DEGREE OF DECOMPOSITION AT A VAN ARKEL–DE BOER FILAMENT

Problem

A gaseous iodide MIₙ decomposes on a hot wire and leaves the element M there as a solid:

MIₙ(g) = M(s) + n I(g).   (1)

A closed charge, initially pure iodide, comes to equilibrium with the wire at temperature T and constant total pressure P. The fraction a of the iodide that has decomposed is to be shown to obey

K = (na)ⁿ pⁿ⁻¹ / ((1 − a)[1 + (n − 1)a]ⁿ⁻¹),   (2)

where K is the equilibrium constant of reaction (1) and p is the total pressure relative to 1 bar.

(a) Derive (2) by minimising the Gibbs energy.
(b) Derive (2) independently by counting the states of the molecules.
(c) State what each route assumes.
(d) Find how a depends on pressure and temperature.
(e) Evaluate the result for a model of SiI₄ at a wire temperature of 1300 K.

Conventions and model

The standard pressure is P° = 1 bar, and p = P/P° is a pure number. The index 1 marks the iodide, the index 2 atomic iodine and the index s the solid. The number n is a positive integer, R is the molar gas constant and k is the Boltzmann constant. The standard state of each gas is the pure ideal gas at P°, and that of the solid is the pure solid. With the standard chemical potentials μ°, the standard Gibbs energy of reaction and the equilibrium constant are

ΔG° = μₛ° + nμ₂° − μ₁°,   K = exp(−ΔG°/RT).   (3)

Both are functions of T and do not depend on P.

In the model, gas and deposit have the temperature of the wire. The gas is an ideal mixture of MIₙ and I and contains no other species. The deposit is pure M, its volume and surface energy are set to zero, and the core of the wire takes no part in the reaction.

Two abbreviations are used throughout:

D(a) = 1 + (n − 1)a,   f(a) = (na)ⁿ / [(1 − a)Dⁿ⁻¹].   (4)

The statement to be proved is then pⁿ⁻¹ f(a) = K.

Solution (a). First derivation: the minimum of the Gibbs energy

Step 1. Amounts and partial pressures.

Take one mole of iodide and let a fraction a decompose. By (1) there remain 1 − a moles of iodide, and na moles of iodine atoms and a moles of solid have formed. The amount of gas is

(1 − a) + na = 1 + (n − 1)a = D.

The solid is a separate phase and does not count in this sum. By Dalton's law the partial pressures, relative to P°, are

p₁ = p(1 − a)/D,   p₂ = p na/D.   (5)

They add up to p for every a.

Step 2. The Gibbs energy as a function of a.

The chemical potentials in an ideal gas mixture are μ₁ = μ₁° + RT ln p₁ and μ₂ = μ₂° + RT ln p₂. The pressure derivative of the chemical potential of the solid is its molar volume, which is zero in the model, so μₛ = μₛ°. The Gibbs energy per mole of iodide charged is the sum of the amounts times the chemical potentials:

g(a) = (1 − a)(μ₁° + RT ln p₁) + na(μ₂° + RT ln p₂) + aμₛ°.

Insert (5) and collect terms. The standard potentials give μ₁° + aΔG°. The logarithm of p/D occurs with the total coefficient (1 − a) + na = D. Hence

g(a) = μ₁° + aΔG° + RT[D ln p + (1 − a) ln(1 − a) + na ln(na) − D ln D].   (6)

Step 3. The slope.

At fixed T and P the second law makes the equilibrium state of a closed system the state of least Gibbs energy. Since dD/da = n − 1, the four terms in the bracket of (6) have the derivatives

(n − 1) ln p,
−ln(1 − a) − 1,
n ln(na) + n,
−(n − 1) ln D − (n − 1).

The constants cancel, because −1 + n − (n − 1) = 0. The logarithms combine into that of pⁿ⁻¹ f(a), and so

dg/da = ΔG° + RT ln[pⁿ⁻¹ f(a)] = RT ln[pⁿ⁻¹ f(a)/K].   (7)

Step 4. There is a single minimum, and it lies inside the interval.

The curvature of g is RT times the logarithmic derivative of f,

d ln f/da = n/a + 1/(1 − a) − (n − 1)²/D.

Over the common denominator a(1 − a)D the numerator is

n(1 − a)D + aD − (n − 1)²a(1 − a).

Its constant term is n. The coefficient of a is n(n − 2) + 1 − (n − 1)² = 0, and the coefficient of a² is −n(n − 1) + (n − 1) + (n − 1)² = 0. Therefore

d ln f/da = 1/χ,   with χ(a) = a(1 − a)D/n.   (8)

For 0 < a < 1 the quantity χ is positive, so d²g/da² = RT/χ is positive and g is strictly convex. As a → 0, f tends to zero and the slope (7) tends to −∞. As a → 1, f grows without bound and the slope tends to +∞. The slope thus passes through zero once, and that point is the minimum of g. For any finite positive K and p, some solid is deposited and some iodide survives.

Step 5. The equilibrium condition.

Setting (7) equal to zero gives pⁿ⁻¹ f(a) = K, or, written out,

K = (na)ⁿ pⁿ⁻¹ / ((1 − a)[1 + (n − 1)a]ⁿ⁻¹).

This is (2). By (5), the right side equals p₂ⁿ/p₁, so the minimum satisfies the law of mass action with unit activity of the solid:

K = p₂ⁿ/p₁.   (9)

Equation (7) also fixes the direction of change away from equilibrium. If pⁿ⁻¹ f(a) is less than K, the Gibbs energy falls as a increases, and M is deposited. If it is greater than K, the Gibbs energy falls as a decreases, and the iodine etches the deposit.

Solution (b). Second derivation: the most probable number of deposited atoms

This route finds the probability of each possible number of deposited atoms and then lets the size of the charge grow. The relation between a and p is obtained without chemical potentials, partial pressures or the law of mass action.

Step 1. The partition function at fixed composition and volume.

Let the charge consist of N iodide molecules, of which m have decomposed, with m = 0, 1, …, N. The gas then contains N − m molecules and nm atoms, in all

L = N + (n − 1)m

particles. Measure all energies from one common zero, that of the separated atoms at rest. The partition function of one free particle in a volume V is proportional to V. Write it ζ₁V for a molecule and ζ₂V for an iodine atom. The factors ζ₁ and ζ₂ depend on T and contain the thermal motion, the internal states and the binding energy. Let each atom added to the deposit multiply the partition function of the solid by a factor z(T).

For non-interacting, indistinguishable particles obeying Boltzmann statistics, the canonical partition function is

Q(m, V) = [(ζ₁V)^(N − m)/(N − m)!] × [(ζ₂V)^(nm)/(nm)!] × zᵐ.   (10)

The molecules carry no labels, so there is no further factor for the choice of those that have decomposed.

Step 2. Constant pressure.

Let the gas be closed by a piston loaded to the pressure P. In the isothermal–isobaric ensemble a state of energy E and volume V has the weight exp[−(E + PV)/kT]. The sum over the states at given m and V is (10), so the weight of the value m is

W(m) = ∫ Q(m, V) exp(−PV/kT) dV,

with V running from 0 to ∞. A constant factor that makes W dimensionless is omitted, because it cancels from all probabilities. The volume enters (10) as the power V^L, and Euler's integral gives

∫ V^L exp(−PV/kT) dV = L! (kT/P)^(L + 1).

Define the pure numbers u₁ = ζ₁kT/P° and u₂ = ζ₂kT/P°. Of the L + 1 factors kT/P, assign one to each gas particle, which leaves one over:

W(m) = (kT/P) (u₁/p)^(N − m) (u₂/p)^(nm) zᵐ L!/[(N − m)! (nm)!].

Collect the factors that do not depend on m into a constant C. Then

W(m) = C yᵐ L!/[(N − m)! (nm)!],   (11)

where

y = κ/pⁿ⁻¹,   κ = z u₂ⁿ/u₁.   (12)

The number κ is a function of T and does not depend on P. The probability of finding m deposited atoms is W(m) divided by the sum of all the weights.

Step 3. The ratio of neighbouring weights.

When m rises by one, L rises by n − 1, the number of iodine atoms rises by n, and the number of molecules falls by one. For m < N, equation (11) gives

r(m) = W(m + 1)/W(m)
= y (N − m) (L + 1)(L + 2)…(L + n − 1) / [(nm + 1)(nm + 2)…(nm + n)].   (13)

For n = 1 the product of the factors L + j is empty and equals 1.

Group (13) as y times (N − m)/(nm + n) times the n − 1 quotients (L + j)/(nm + j), with j = 1, …, n − 1. The factor (N − m)/(nm + n) falls as m rises. The derivative of each quotient with respect to m has the sign of

(n − 1)(nm + j) − n(L + j) = −nN − j,

which is negative. All factors are positive, so r(m) is strictly decreasing. The weights rise as long as r exceeds 1 and fall once r is below 1: the distribution has a single peak.

Step 4. The limit of a large charge.

Let N → ∞ with m/N tending to a fixed x between 0 and 1. Numerator and denominator of (13) each contain n factors that grow in proportion to N. Divide each factor by N. Then (N − m)/N tends to 1 − x, each (L + j)/N tends to 1 + (n − 1)x, and each (nm + j)/N tends to nx. Thus

r → y (1 − x)[1 + (n − 1)x]ⁿ⁻¹/(nx)ⁿ = y/f(x).   (14)

The limit is y times (1 − x)/(nx) times the (n − 1)th power of 1/(nx) + (n − 1)/n. It decreases strictly from +∞ at x → 0 to zero at x → 1. There is therefore a single value x = a at which it equals 1, and that value satisfies

f(a) = y,   that is,   κ = (na)ⁿ pⁿ⁻¹ / ((1 − a)[1 + (n − 1)a]ⁿ⁻¹).   (15)

Step 5. The peak carries all the probability in the limit.

Choose a positive ε so small that a − 2ε and a + 2ε lie between 0 and 1. At x = a + ε the limit (14) is below 1. Hence there is a number ρ < 1 such that, for all sufficiently large N, r is at most ρ at the first integer m₁ not below (a + ε)N. By Step 3 the same bound holds for all larger m.

Any m beyond (a + 2ε)N lies at least εN − 1 steps above m₁, so its weight is at most W(m₁) ρ^(εN − 1). There are no more than N + 1 such values, and W(m₁) does not exceed the sum of all weights. The probability that m/N exceeds a + 2ε is therefore at most

(N + 1) ρ^(εN − 1),

which tends to zero as N → ∞. The same argument, with 1/r in place of r and steps taken downward from (a − ε)N, applies to m/N below a − 2ε. Since ε can be as small as we please, the decomposed fraction m/N converges in probability to the root a of (15).

Step 6. The constant κ is the equilibrium constant.

Equation (15) already has the form (2), with a constant that depends on temperature. It remains to express that constant in the convention (3). Adding one particle to the Nⱼ particles of gas j multiplies (10) by ζⱼV/(Nⱼ + 1). The Helmholtz energy −kT ln Q therefore changes by −kT ln[ζⱼV/(Nⱼ + 1)]. In the standard state, with Nⱼ large, the volume per particle is kT/P°, and the change is −kT ln uⱼ. Adding an atom to the solid changes the Helmholtz energy by −kT ln z. Per mole,

μ₁° = −RT ln u₁,   μ₂° = −RT ln u₂,   μₛ° = −RT ln z.

It follows that ΔG° = −RT ln(z u₂ⁿ/u₁) = −RT ln κ. Hence κ = K, and (15) is the required result (2).

Step 7. The width of the peak.

Expand the logarithm of (14) about x = a, using the algebraic identity (8). To first order, ln r = −(m/N − a)/χ. The logarithm of W is the sum of the successive values of ln r, so near the peak and to leading order in large N

ln W(m) = constant − (m − Na)²/(2Nχ).

This is a Gaussian in m with variance Nχ. The standard deviation of the decomposed fraction is

σ = √(χ/N) = √[a(1 − a)D/(nN)].   (16)

Solution (c). What each route assumes

Premises common to both routes

1. The charge is closed and starts as pure iodide, so all free iodine comes from reaction (1). This ties the amounts 1 − a, na and a to one variable in the first route, and the numbers N − m, nm and m to one variable in the second.

2. The gas consists of MIₙ and I. Molecular iodine and lower iodides are excluded from the model, and there is no carrier gas. This gives the gas totals D and L.

3. The gas is ideal. The premise enters the first route through the logarithmic chemical potentials and Dalton's law, and the second through the product form of (10).

4. The deposit is a pure solid with no volume or surface contribution. Its chemical potential in the first route, and its factor z per atom in the second, then depend neither on the pressure nor on the amount deposited.

5. The reacting gas and the deposit are in equilibrium at one temperature, that of the wire, and at one total pressure P. The fraction a refers to this equilibrated charge. No rate constant or transport coefficient enters either derivation.

Premises of the first route

The charge is macroscopic, so that a is a continuous variable and the Gibbs energy is proportional to the amount charged. The second law is used in the form that G is least at equilibrium at fixed T and P. The standard chemical potentials are taken as given, and no model of molecular states is required. From these premises the route yields (2), the stability of the equilibrium through (8), and the direction of reaction through (7).

Premises of the second route

All values of m and V are accessible and are weighted according to the isothermal–isobaric ensemble. The gas particles are indistinguishable and obey Boltzmann statistics, and the energies of all three species share one zero. The limit N → ∞ is taken to pass from a distribution to a single value of a. No minimum principle for G is postulated. From these premises the route yields (2), the expression (12) for K in terms of partition functions, the distribution (11) for a finite charge, and the width (16).

Solution (d). Dependence on pressure and temperature

With κ = K the equilibrium condition is f(a) = y, where y = K/pⁿ⁻¹. For given n, temperature and pressure thus act on a through the single number y. In logarithmic form,

ln f(a) = ln K − (n − 1) ln p.

Differentiate at constant T and use (8):

(∂a/∂ ln p) at constant T = −(n − 1)χ = −(n − 1)a(1 − a)D/n.   (17)

For n ≥ 2 this is negative at every a between 0 and 1. Lower pressure therefore favours deposition, in the sense that a larger fraction of the iodide gives up its M. The factor n − 1 is the gain in the number of gas particles per molecule decomposed. For n = 1 there is no gain, and (2) reduces to a = K/(1 + K) at all pressures.

At constant pressure, the van 't Hoff equation d ln K/dT = ΔH°/RT², with ΔH° the standard enthalpy of reaction, gives

(∂a/∂T) at constant P = χ ΔH°/RT².   (18)

If the decomposition is endothermic, a hotter wire raises the decomposed fraction.

The two ends of the range follow from (4). As a → 0, the ratio f(a)/(na)ⁿ tends to 1. As a → 1, D tends to n and the product (1 − a)f(a) tends to n. The leading terms are therefore

a ≈ (1/n) (K/pⁿ⁻¹)^(1/n)   for y → 0,   (19)

1 − a ≈ n pⁿ⁻¹/K   for y → ∞.   (20)

For n ≥ 2 the pressure that produces a prescribed fraction a follows from (2) without solving a polynomial:

p = [K/f(a)]^(1/(n − 1)).   (21)

The fraction a is a yield per mole charged. To find the yield per volume, note that one mole of charge occupies the volume DRT/P at equilibrium. By (5), the amount of solid deposited per unit volume of equilibrium gas is

c = aP/(DRT) = p₂P°/(nRT).   (22)

From (9), p = p₂ + p₂ⁿ/K, and the right side increases with p₂. Hence p₂ and c increase with p. For n ≥ 2, lowering the pressure raises the yield per mole and lowers the yield per volume.

The pressure in (2) is the total pressure at equilibrium. If the iodide is instead sealed in a rigid vessel, with relative pressure p₀ at the temperature T before any decomposition, the ideal gas law gives p = p₀D at equilibrium. The powers of D then cancel from (2), leaving

K = (na)ⁿ p₀ⁿ⁻¹/(1 − a).   (23)

Solution (e). A model of SiI₄ at 1300 K

For SiI₄(g) = Si(s) + 4 I(g), n = 4 and D = 1 + 3a, so that

K = (4a)⁴ p³ / [(1 − a)(1 + 3a)³].   (24)

Take the assumed round values ΔH° = 540 kJ/mol and ΔS° = 330 J/(mol K) for the standard enthalpy and entropy of reaction, both assumed independent of temperature. All numbers below belong to this model, with its two gas species and its assumed parameters. At T = 1300 K,

ΔG° = ΔH° − TΔS° = 111 kJ/mol,

ΔG°/RT = 10.27,   K = 3.47 × 10⁻⁵.

Decomposed fraction at four pressures

For each pressure, form y = K/p³ and solve

(4a)⁴ − y(1 − a)(1 + 3a)³ = 0.

The left side is negative at a = 0 and positive at a = 1, and by part (a) there is a single root between them. Equation (22) then gives c.

P = 1 bar:   y = 3.47 × 10⁻⁵,   a = 0.0199,   c = 0.174 mol/m³
P = 0.1 bar:   y = 0.0347,   a = 0.134,   c = 0.0885 mol/m³
P = 0.01 bar:   y = 34.7,   a = 0.904,   c = 0.0225 mol/m³
P = 0.001 bar:   y = 3.47 × 10⁴,   a = 0.99988,   c = 0.00231 mol/m³

Down the list a rises and c falls, as part (d) requires. Although ΔG° is positive, more than half of the iodide decomposes at each of the two lower pressures.

The plot below shows the root a of (24) against p at 1300 K, with the four listed values marked, and at 1200 K and 1400 K for the same ΔH° and ΔS°. Each curve falls from almost complete decomposition at low pressure to a small fraction at 1 bar. Because a depends only on y = K/p³, a hotter wire shifts the curve to higher pressure on the logarithmic axis without changing its shape.

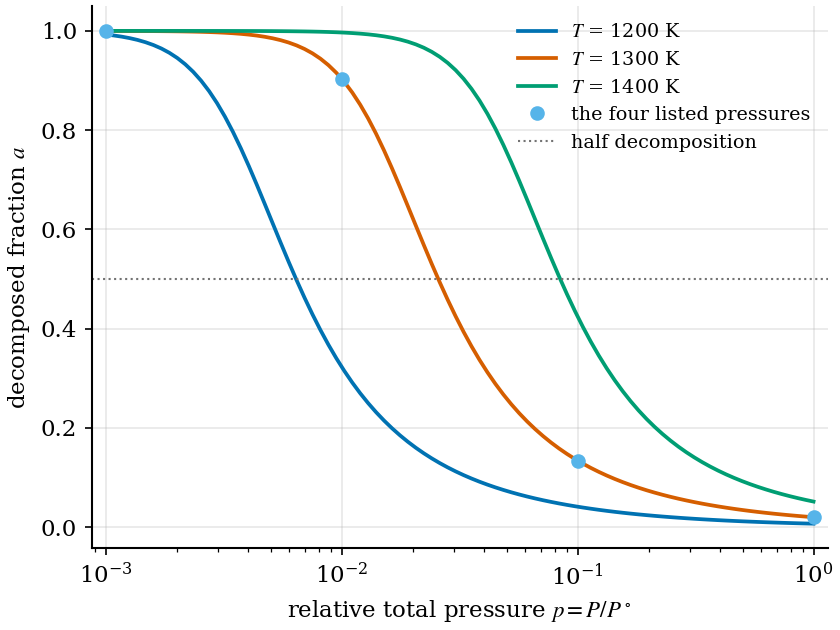

At 1 bar the limiting form (19) gives a ≈ 0.0192, against the root 0.0199. At 0.001 bar the limiting form (20) gives a surviving fraction of 1.15 × 10⁻⁴, and the root gives 1 − a = 1.15 × 10⁻⁴.

Pressure for a prescribed yield

At half decomposition, f(1/2) = 2⁴/[(1/2)(5/2)³] = 2.048. Equation (21) gives a pressure of 0.0257 bar. A decomposed fraction of 0.99 requires f = 393 and a pressure of 0.00445 bar.

At a = 1/2, χ = 5/32. Equation (17) gives the slope ∂a/∂ ln p = −15/32 there, and (18) gives ∂a/∂T = 0.00600 K⁻¹.

Halving the pressure multiplies y by 8. The same change in a is produced at the original pressure by a temperature T′ at which K is 8 times larger. With constant ΔH°, the van 't Hoff equation integrates to

1/T′ = 1/T − (R ln 8)/ΔH°,

so T′ = 1356 K. In the model, halving the pressure is worth a rise of 56 K in the wire temperature.

Reversal by compression

Let the charge reach equilibrium at 0.01 bar and then compress it at constant temperature to 0.1 bar. Before the composition has changed, the slope (7) is RT times the logarithm of the cube of the pressure ratio, or 74.7 kJ/mol. It is positive, so the deposit is etched. When equilibrium is restored, 0.770 mol of silicon per mole of iodide charged has returned to the gas.

Numerical comparison of the two routes

At 0.01 bar, direct minimisation of the Gibbs energy (6) gives a = 0.9037, and the root of (24) is 0.9037. Summing the weights (11) for a charge of N = 160 molecules at the same pressure gives a mean decomposed fraction of 0.9041.

At the pressure of half decomposition, y = 2.048. Summing (11) over all m from 0 to N gives the following means and standard deviations of m/N, listed with the width predicted by (16).

N = 10:   mean 0.5187,   standard deviation 0.125,   width from (16) 0.125
N = 40:   mean 0.5047,   standard deviation 0.0625,   width from (16) 0.0625
N = 160:   mean 0.5012,   standard deviation 0.0312,   width from (16) 0.0312

Each fourfold increase of N halves the standard deviation, and the mean approaches 1/2, the value at which the Gibbs energy has its minimum at this pressure.